# Superfluid density and the Yosida function: limits and scaling

**Premises.** Take weak-coupling, isotropic s-wave BCS theory for one parabolic band (density $n$, mass $m$), in linear response and without Fermi-liquid corrections. The gap is $\Delta(T)$, with $\Delta_0=\Delta(0)\ll E_F$. The mean free path (clean limit) and the penetration depth $\lambda$ (London limit) both far exceed the coherence length $\xi_0=\hbar v_F/\pi\Delta_0$.

**Where $Y$ comes from.** A superflow $\mathbf v_s$ shifts the quasiparticle energies $E=\sqrt{\xi^2+\Delta^2}$ by $\mathbf p\cdot\mathbf v_s$, with $\xi$ the band energy measured from $E_F$. Linearising the Fermi function $f$ gives a backflow momentum density $-\tfrac23N_0p_F^2Y\mathbf v_s=-nmY\mathbf v_s$, where $N_0=3n/4E_F$ is the density of states per spin. Hence

$$\rho\equiv\frac{n_s}{n}=1-Y=\frac{\lambda_0^2}{\lambda^2},\qquad Y=\int_{-\infty}^{\infty}\Big(-\frac{\partial f}{\partial E}\Big)d\xi,\qquad \lambda_0^2=\frac{m}{\mu_0ne^2}.$$

**One variable suffices.** With $x=\Delta/k_BT$ and $u=\xi/k_BT$,

$$Y=\frac12\int_0^\infty\operatorname{sech}^2\frac{\sqrt{u^2+x^2}}{2}\,du.$$

Put $t=T/T_c$ and $\nu_l=(2l+1)\pi$. The BCS gap equation has the equivalent forms

$$\ln\frac{\Delta_0}{\Delta}=H(x)=2\int_0^\infty\frac{d\theta}{e^{x\cosh\theta}+1},\qquad \ln\frac1t=2\pi\sum_{l\ge0}\Big[\frac1{\nu_l}-\frac1{\sqrt{\nu_l^2+x^2}}\Big].$$

Thus $t=(x_0/x)e^{-H}$, where $x_0=\Delta_0/k_BT_c=\pi e^{-\gamma}$ = 1.764 and $\gamma$ is Euler's constant. So $\rho$ depends on $t$ alone. Substituting $u=x\sinh\theta$ shows $xH'=-Y$, which links the two problems:

$$\rho=x\frac{d\ln(1/t)}{dx}=2\pi x^2\sum_{l\ge0}(\nu_l^2+x^2)^{-3/2}.$$

**Large $x$: low temperature.** Expanding $f$ in powers of $e^{-E/k_BT}$ gives modified Bessel functions:

$$Y=2x\sum_{j\ge1}(-1)^{j+1}jK_1(jx)=\sqrt{2\pi x}\,e^{-x}\Big[1+\frac3{8x}+O(x^{-2})\Big].$$

Since $H\simeq\sqrt{2\pi/x}\,e^{-x}$, replacing $x$ by $z=\Delta_0/k_BT=xe^H$ changes $Y$ by a relative amount of order $\sqrt z\,e^{-z}$, asymptotically below every power of $1/z$. The truncated form is

$$\rho_{\rm low}=1-\sqrt{2\pi z}\,e^{-z}\Big(1+\frac3{8z}\Big),$$

and $\lambda/\lambda_0-1\simeq Y/2$ is thermally activated.

**Small $x$: near $T_c$.** For $x<\pi$ the sum over $l$ expands binomially:

$$\rho=Ax^2-Bx^4+\dots,\qquad A=\frac{7\zeta(3)}{4\pi^2},\qquad B=\frac{93\zeta(5)}{32\pi^4}.$$

Integrating the link gives $L\equiv\ln(1/t)=Ax^2/2-Bx^4/4+\dots$, so $\rho=2L-2BL^2/A^2+\dots$. The constant $A$ cancels at first order, which explains the slope 2. With $\tau=1-t$ and $L=\tau+\tau^2/2+\dots$, the truncated form is

$$\rho_{\rm high}=2\tau-c\tau^2,\qquad c=\frac{2B}{A^2}-1.$$

Here $c$ = 0.362. Consequently $\lambda\simeq\lambda_0(2\tau)^{-1/2}(1+c\tau/4)$.

**Crossovers.** Half the superfluid is lost at $x$ = 1.92, or $t$ = 0.732. The two truncated forms cross at $t$ = 0.597, where both exceed the full $\rho$ by 5.1 %.

The superfluid fraction $\rho$ is plotted against $t$, with the two truncated forms as curves and the full result from quadrature as points; no material parameter enters. The points follow $\rho_{\rm low}$ below the crossing at $t$ = 0.597 and $\rho_{\rm high}$ above it. Outside its own range each form fails: $\rho_{\rm high}$ rises above 1 on cooling, and $\rho_{\rm low}$ does not vanish at $T_c$.

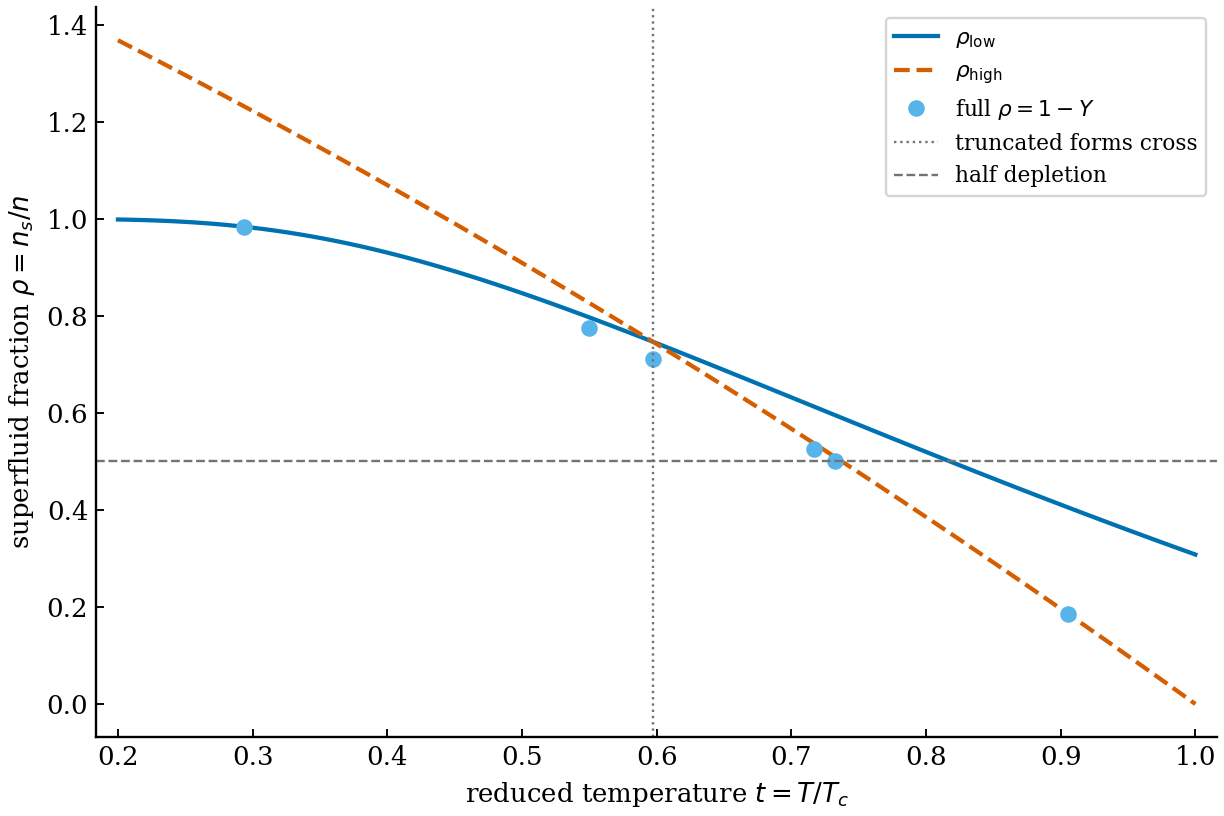

**Scaling of the London condition.** From $v_F=\hbar(3\pi^2n)^{1/3}/m$ follows $\lambda_0/\xi_0\propto m^{3/2}n^{-5/6}T_c$. Heavy carriers, low density and high $T_c$ therefore favour the London limit, as does warming, which increases $\lambda$.

**Numbers on the V₃Si lattice.** The cubic lattice constant is 4.7243 Å (compiled value, listed by Zeng 2023). For a model single crystal assume 2 carriers per cubic cell, a mass of 10 electron masses and $T_c$ = 17 K. The results belong to this model:

- $n$ = 1.90 × 10²² cm⁻³ and $E_F$ = 259 meV;
- $\Delta_0$ = 2.58 meV;
- $\lambda_0$ = 122 nm and $\xi_0$ = 7.74 nm, a ratio of 15.8.

The clean limit requires a mean free path well above this $\xi_0$. Half depletion occurs at 12.4 K. Choosing $x$ yields $T$ and $\rho$ by quadrature, without iterating the gap equation:

| $x$ | $T$ (K) | $\rho$ | $\rho_{\rm low}$ | $\rho_{\rm high}$ | $\lambda$ (nm) |
|---|---|---|---|---|---|
| 6 | 4.99 | 0.984 | 0.984 | 1.233 | 123 |
| 3 | 9.35 | 0.774 | 0.797 | 0.827 | 139 |
| 2 | 12.2 | 0.526 | 0.613 | 0.538 | 168 |
| 1 | 15.4 | 0.186 | 0.405 | 0.186 | 283 |